Why does the Higgs mode decay as 1/√t when nothing dissipates, and what does it do in a driven ⁶Li gas?

I am using time-dependent BCS mean-field theory at zero temperature, without collisions. If the amplitude ("Higgs") mode is an oscillation of the gap at ħω = 2Δ, I would expect a pole in its propagator and undamped ringing after a sudden small change of the coupling. How does one get Δ(t) = Δ∞ + a cos(2Δ∞t/ħ + φ)/√t instead, and what are a and φ? And if I modulate the scattering length of a ⁶Li Fermi gas at the angular frequency 2Δ/ħ, does the oscillation of the gap grow linearly in time?

Answer

The propagator has a square-root branch point at 2Δ and no pole. As a result, to first order in the change of the coupling and at times t ≫ ħ/Δ, the ringing after a small quench falls as 1/√t, and a weak resonant drive builds it up as √t as long as the response stays linear. The nine problems below derive these statements in turn.

Premises and conventions

Take a uniform system of fermions in two spin states, of volume V and at zero temperature, with the reduced BCS Hamiltonian

H = Σ_k ξ_k (n_k↑ + n_−k↓) − (g/V) Σ_k Σ_k′ b†_k b_k′,   b_k = c_−k↓ c_k↑.

Here c annihilates a fermion, n = c†c, g > 0 is the attraction, and ξ is the kinetic energy measured from the chemical potential. The dynamics is treated in mean-field theory without collisions.

Particle-hole symmetry means here that the density of states per spin and volume is a constant N(0) for |ξ| < W and zero outside. Integrals over ξ run over this band. The dimensionless coupling λ = gN(0) is varied according to

1/λ(t) = 1/λ₀ − f(t),

so a positive f strengthens the attraction. The equilibrium gap at λ₀ is Δ₀, taken real and positive, and E = √(ξ² + Δ₀²). From Problem 3 on we take the weak-coupling limit W → ∞, λ₀ → 0 at fixed Δ₀.

Fourier components vary as exp(−iωt), and ω has an infinitesimal positive imaginary part, which selects the retarded response. The dimensionless frequency and time are

x = ħω/(2Δ₀),   τ = 2Δ₀t/ħ,

so that ωt = xτ.

Problem 1. Find the equations of motion and the ground state, and show that the gap stays real when λ changes.

Solution. The filled and empty states of the pair (k↑, −k↓) form a two-level system, with σ_z = +1 and −1 and b_k = (σ_x − iσ_y)/2. Singly occupied pairs are absent in the ground state, and H does not create them. With the pseudospin s = ⟨σ⟩ the gap is

Δ = (g/V) Σ_k ⟨b_k⟩ = (λ/2) ∫ (s_x − i s_y) dξ.   (1)

For real Δ the mean-field Hamiltonian of one pair is H_k = ξσ_z − Δσ_x, up to a constant. The Heisenberg equation ħ dσ/dt = i[H_k, σ] gives

ħ ds_x/dt = −2ξ s_y,
ħ ds_y/dt = 2ξ s_x + 2Δ s_z,
ħ ds_z/dt = −2Δ s_y.   (2)

The ground state of H_k at λ₀ has s = (Δ₀, 0, −ξ)/E. Inserting it in (1) gives the gap equation

1/λ₀ = ∫ dξ/(2E) = arsinh(W/Δ₀).   (3)

In this state s_x is even in ξ, while s_y and s_z are odd. Equations (2) preserve these parities for any real Δ(t). The integral of s_y over the symmetric band therefore vanishes, and (1) keeps Δ real. The integral of s_z vanishes as well, so the particle number stays fixed. With particle-hole symmetry, a change of λ drives the amplitude of the gap and leaves its phase at rest.

Problem 2. Let Δ = Δ₀ + δ(t). Find the response of one pseudospin to first order in δ, and identify the coherence factor.

Solution. Write s as its ground-state value plus δs, with |δs| ≪ 1 and |δ| ≪ Δ₀. Equations (2) become

ħ dδs_x/dt = −2ξ δs_y,
ħ dδs_y/dt = 2ξ δs_x + 2Δ₀ δs_z − 2ξδ/E,
ħ dδs_z/dt = −2Δ₀ δs_y.   (4)

For a spin that starts from the ground state, the first and third equations give δs_z = (Δ₀/ξ) δs_x. Differentiate the first equation and insert the second:

ħ² d²δs_x/dt² + 4E² δs_x = (4ξ²/E) δ.

For one Fourier component,

δs_x = (ξ²/E²) · 4E δ/(4E² − ħ²ω²).   (5)

Each pair responds as an undamped oscillator at the energy 2E of two quasiparticles. The factor ξ²/E² is the coherence factor. It is the squared matrix element of σ_x between the two eigenstates of H_k, equal to 1 − ⟨σ_x⟩² = 1 − Δ₀²/E² in the ground state, and it vanishes at the gap edge ξ = 0.

Problem 3. Impose self-consistency and calculate the inverse amplitude propagator for 0 ≤ x < 1.

Solution. Divide (1) by λ and keep the first order:

δ/λ₀ − Δ₀f = ½ ∫ δs_x dξ.

With (5) this reads D⁻¹(ω) δ = N(0)Δ₀f, which defines the inverse amplitude propagator

D⁻¹(ω) = N(0) [1/λ₀ − ∫ dξ (ξ²/E²) · 2E/(4E² − ħ²ω²)].   (6)

Replace 1/λ₀ by the integral in (3) and bring the two integrands to a common denominator. The numerator is 4E² − ħ²ω² − 4ξ² = 4Δ₀² − ħ²ω², which is independent of ξ. Hence

D⁻¹(ω) = N(0) (4Δ₀² − ħ²ω²) ∫ dξ/[2E(4E² − ħ²ω²)].

This integral converges as W → ∞. The substitution ξ = Δ₀ sinh u, with E = Δ₀ cosh u and dξ/E = du, gives D⁻¹ = N(0)F(x), where

F(x) = (1 − x²) J(x),   J(x) = ∫₀^∞ du/(cosh²u − x²).   (7)

A second substitution, v = tanh u, gives

J = ∫₀¹ dv/(1 − x² + x²v²) = arctan[x/√(1 − x²)]/[x√(1 − x²)].

The arctangent equals arcsin x, so

D⁻¹(ω) = N(0) (1 − x²) arcsin(x)/[x√(1 − x²)].   (8)

The response of the gap is δ/Δ₀ = χ(x) f, with χ = 1/F. At zero frequency F = 1 and δ/Δ₀ = f. This agrees with the weak-coupling solution of (3), Δ₀ = 2W exp(−1/λ₀), in which 1/λ₀ is replaced by 1/λ₀ − f.

Problem 4. Classify the singularity at x = 1 and continue the response to x > 1.

Solution. The factor 1 − x² in (7) would by itself give F a simple zero and χ a pole. But J diverges as (π/2)/√(1 − x²), because the pair energies 2E begin at the same value 2Δ₀. The two factors combine to

χ(x) ≈ (√2/π)/√(1 − x)   for x → 1 from below.   (9)

The response diverges at ħω = 2Δ₀, yet (1 − x)χ tends to zero, so there is no residue. The singularity is a square-root branch point.

Passing above x = 1 in the complex plane turns √(1 − x²) into −i√(x² − 1) and arcsin x into π/2 + i arcosh x. For x > 1, therefore,

F(x) = [√(x² − 1)/x] (arcosh x − iπ/2),

Im χ(x) = [x/√(x² − 1)] (π/2)/(arcosh²x + π²/4).   (10)

The imaginary part of F also follows from the pole of the integrand in (6) at 2E = ħω. There the quasiparticle density of states E/|ξ| multiplies the coherence factor ξ²/E², which leaves Im F = −(π/2)|ξ|/E = −(π/2)√(x² − 1)/x. The coherence factor thus turns the divergent density of states into a square-root onset of Im F, and the inversion χ = 1/F turns that onset into an inverse-square-root peak.

Problem 5. Write χ as a superposition of undamped oscillators and find their weights.

Solution. First check that F has no zero in the upper half of the x plane. If x² is not real, the imaginary part of the integrand of J has the same sign for all u, so J ≠ 0. If x is imaginary, the integrand is positive, and again J ≠ 0. Thus χ is analytic in the upper half plane.

At large |x| the function F grows as a logarithm, so χ tends to zero, and the singularities at x = ±1 are integrable. These are the conditions for the Kramers–Kronig relation

χ(x) = (2/π) ∫₁^∞ dν ν Im χ(ν)/(ν² − x²).

Insert (10) and put ν = cosh u. The factor dν = sinh u du cancels the square root, leaving

χ(x) = ∫₀^∞ du ρ(u) ν²/(ν² − x²),   ρ(u) = 1/(u² + π²/4).   (11)

In the time domain this says

δ(τ)/Δ₀ = ∫₀^∞ du ρ(u) q_u(τ),   d²q_u/dτ² + ν² q_u = ν² f(τ).   (12)

The gap moves as a continuum of undamped oscillators with angular frequencies 2Δ₀ν/ħ. The weight between 0 and u is (2/π) arctan(2u/π). It tends to 1 as u → ∞, in agreement with χ(0) = 1. It tends to zero as u → 0, so no finite weight sits at the frequency 2Δ₀/ħ itself.

Problem 6. The system is in the ground state for 1/λ = 1/λ₀ + ε, with |ε| ≪ 1. At t = 0 the coupling jumps to λ₀. Find Δ(t) to first order in ε, and its form at long times.

Solution. The drive is f = −ε before the jump and f = 0 after it, and the initial gap is Δᵢ = Δ₀(1 − ε). Each oscillator in (12) starts at rest from q_u = −ε and then moves as −ε cos ντ. Therefore

Δ(t) = Δ₀ [1 − εK(τ)],   K(τ) = ∫₀^∞ du cos(τ cosh u)/(u² + π²/4),   (13)

with K(0) = 1.

For τ ≫ 1 use the method of stationary phase. The phase τ cosh u is stationary at u = 0, where cosh u ≈ 1 + u²/2 and ρ = 4/π². The Fresnel integral

∫₀^∞ cos(τ + τu²/2) du = √(π/(2τ)) cos(τ + π/4)

then gives

K(τ) ≈ A cos(τ + π/4)/√τ,   A = (2/π)^(3/2) = 0.508.   (14)

Since K tends to zero, the gap settles at Δ∞ = Δ₀, the equilibrium gap of the final coupling, to first order in ε. Restoring the units gives the Volkov–Kogan decay

Δ(t) ≈ Δ∞ + a cos(2Δ∞t/ħ + φ)/√t,

a = 2(Δᵢ − Δ∞) √(ħ/Δ∞)/π^(3/2),   φ = π/4.   (15)

Every oscillator in (13) keeps its amplitude, so the decay is dephasing. The oscillators still in phase with the lowest one at time τ are those with τu²/2 below about 1. Because ρ(0) is finite, their total weight shrinks as 1/√τ.

How soon after the jump does the 1/√t law take over? The plot compares the full integral K(τ) of (13), which is independent of ε, with its long-time form (14) and the envelope ±A/√τ, starting at τ = 1/2. After about one period, τ = 2π, the two curves are already close, and the ringing shrinks along the envelope although none of the oscillators is damped.

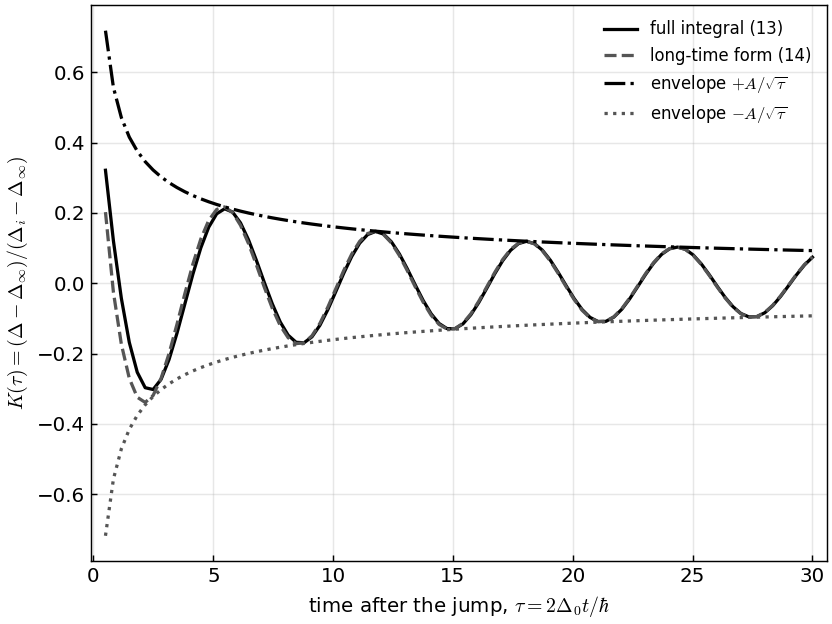

Problem 7. Drive the coupling with f = f₀ sin ωt, where 0 < f₀ ≪ 1 and x ≠ 1. Find the response at the drive frequency and the mean absorbed power.

Solution. Write χ = |χ| exp(iθ). With our Fourier convention the response is

δ/Δ₀ = f₀ |χ| sin(ωt − θ),

so θ is a phase lag. Equations (8) and (10) give

x < 1:   |χ| = x/[√(1 − x²) arcsin x],   θ = 0;

x > 1:   |χ| = x/√[(x² − 1)(arcosh²x + π²/4)],   tan θ = π/(2 arcosh x).   (16)

The mean-field energy per volume is, up to a constant,

U = N(0) ∫ ξ s_z dξ − N(0) λ (½ ∫ s_x dξ)².

By (1) and (2), the changes of the two terms caused by the motion of the spins cancel. In particular, the energy is conserved throughout the decay (15). What remains of dU/dt comes from the time dependence of λ:

dU/dt = −N(0) (Δ²/λ²) dλ/dt = −N(0) Δ² df/dt.

Insert Δ² ≈ Δ₀² + 2Δ₀δ and average over a period. The constant Δ₀² contributes nothing, and sin(ωt − θ) cos ωt averages to −½ sin θ. To second order in f₀ the absorbed power per volume is

P = N(0) Δ₀² ω f₀² Im χ(x).   (17)

It is zero below the threshold ħω = 2Δ₀ and diverges as 1/√(x − 1) when the threshold is approached from above.

Problem 8. Switch on the resonant drive f = f₀ sin τ at τ = 0, starting from the ground state. To first order in f₀, how does the oscillation grow, and how far are the spins deflected?

Solution. The solution of (12) that starts at rest from zero is

q_u = f₀ ν (ν sin τ − sin ντ)/(ν² − 1).

With ν² − 1 = sinh²u, the response is

δ/Δ₀ = f₀ ∫₀^∞ du ρ(u) ν (ν sin τ − sin ντ)/sinh²u.   (18)

The part of the integral beyond any fixed u > 0 stays bounded as τ grows, so the growth comes from small u. There the integrand becomes

(4/π²) [sin τ (1 − cos(τu²/2)) − cos τ sin(τu²/2)]/u².

An integration by parts reduces both terms to Fresnel integrals:

∫₀^∞ [1 − cos(τu²/2)] du/u² = ∫₀^∞ sin(τu²/2) du/u² = √(πτ)/2.

Since sin τ − cos τ = √2 sin(τ − π/4), the leading term for τ ≫ 1 is

δ/Δ₀ ≈ f₀ A √τ sin(τ − π/4).   (19)

The oscillator with ν → 1 responds as f₀(sin τ − τ cos τ)/2 and does grow linearly. The weight of the oscillators that remain in resonance with it falls as 1/√τ, however, and the product grows as √τ.

To estimate the deflection of the spins, note that (4) rotates δs and adds a source of size (|ξ|/E)|δ|/Δ₀ per unit τ. Hence |δs| is at most |ξ|/E times the integral of |δ|/Δ₀ over τ. By (19) that integral is of order f₀τ^(3/2), and the resonant spins have |ξ|/E of order 1/√τ. Their deflection is therefore at most of order f₀τ, so the first-order solution meets the premise |δs| ≪ 1 of Problem 2 while f₀τ ≪ 1.

Problem 9. Apply the results to a uniform ⁶Li gas (atomic mass m = 6.015 amu) with equal populations of two spin states. Assume a total density n = 5 × 10¹² cm⁻³ and an s-wave scattering length a_s = −100 nm. Take the chemical potential equal to the Fermi energy E_F, and use the constant density of states of Problems 1 to 8 for the dynamics, so that the numbers are those of this model.

(a) Find the threshold frequency.
(b) Find the response and the absorbed power when |a_s| is multiplied by 1 + η sin ωt, with an assumed depth η = 0.1 %.
(c) Find the change of the gap, to first order in η, after 10 periods of resonant modulation.
(d) Find the ringing 10 periods after a jump to a_s from an assumed initial value of −99 nm.

Solution. (a) For the free gas,

k_F = (3π²n)^(1/3),   E_F = ħ²k_F²/(2m),   N(0) = mk_F/(2π²ħ²) = 3n/(4E_F).

The coupling of a contact attraction is related to the scattering length by the Lippmann–Schwinger relation

1/g = −m/(4πħ²a_s) + (1/V) Σ_k m/(ħ²k²),

where the sum has the same momentum cutoff as the interaction. Dividing by N(0) gives, for a_s < 0,

1/λ = π/(2k_F|a_s|) + a term independent of a_s.   (20)

To fix Δ₀, use the gap equation 1/g = (1/V) Σ_k 1/(2E) with the free-particle density of states. The cutoff can be removed in the difference of the two sums. With y = ħ²k²/(2mE_F) and d = Δ₀/E_F,

π/(2k_F|a_s|) = ½ ∫₀^∞ dy [√y/√((y − 1)² + d²) − 1/√y].

For d ≪ 1, write the numerator √y as 1 + (√y − 1) and set d = 0 in the second piece, which is finite at y = 1. The integrals are then elementary, and the right side equals ln(8/d) − 2. Thus

Δ₀ = 8E_F exp[−2 − π/(2k_F|a_s|)].   (21)

The inputs give k_F = 5.29 × 10⁶ m⁻¹, k_F|a_s| = 0.529, E_F/h = 23.5 kHz and Δ₀/E_F = 0.0556. The branch point lies at the modulation frequency

2Δ₀/h = 2.61 kHz.

(b) To first order in η, equation (20) gives f = f₀ sin ωt with

f₀ = πη/(2k_F|a_s|) = 0.00297.

By (17) the power absorbed per atom is

P/n = (3/4) (Δ₀²/E_F) ω f₀² Im χ.

Equations (16) then give the following values, where the amplitude is f₀|χ|, the relative oscillation of the gap.

x = 0.5, at 1.31 kHz: amplitude 0.327 %, no lag, no absorption.

x = 0.8, at 2.09 kHz: amplitude 0.427 %, no lag, no absorption.

x = 1.2, at 3.14 kHz: amplitude 0.318 %, lag 68.4°, P/n = 4.01 × 10⁻⁴ E_F per second.

x = 2, at 5.23 kHz: amplitude 0.167 %, lag 50.0°, P/n = 2.90 × 10⁻⁴ E_F per second.

(c) At resonance, 10 periods last 3.83 ms and correspond to τ = 62.8. The deflection estimate of Problem 8 is then f₀τ = 0.187. The envelope of the leading term (19) has reached f₀A√τ = 1.20 % of Δ₀.

After a whole number of periods the drive passes through zero, while sin(τ − π/4) = −1/√2. At that instant (19) gives δ/Δ₀ = −0.845 %, and the full integral (18) gives −0.842 %.

(d) By (20), the jump has ε = [π/(2k_F)] (1/|a_s,initial| − 1/|a_s|) = 0.0300. To first order the gap starts 3.00 % below its final value. By (15) it then rings about that value at 2.61 kHz with the phase φ = π/4. After 3.83 ms the envelope is εA/√τ = 0.192 % of Δ∞, and it halves each time the elapsed time is multiplied by four.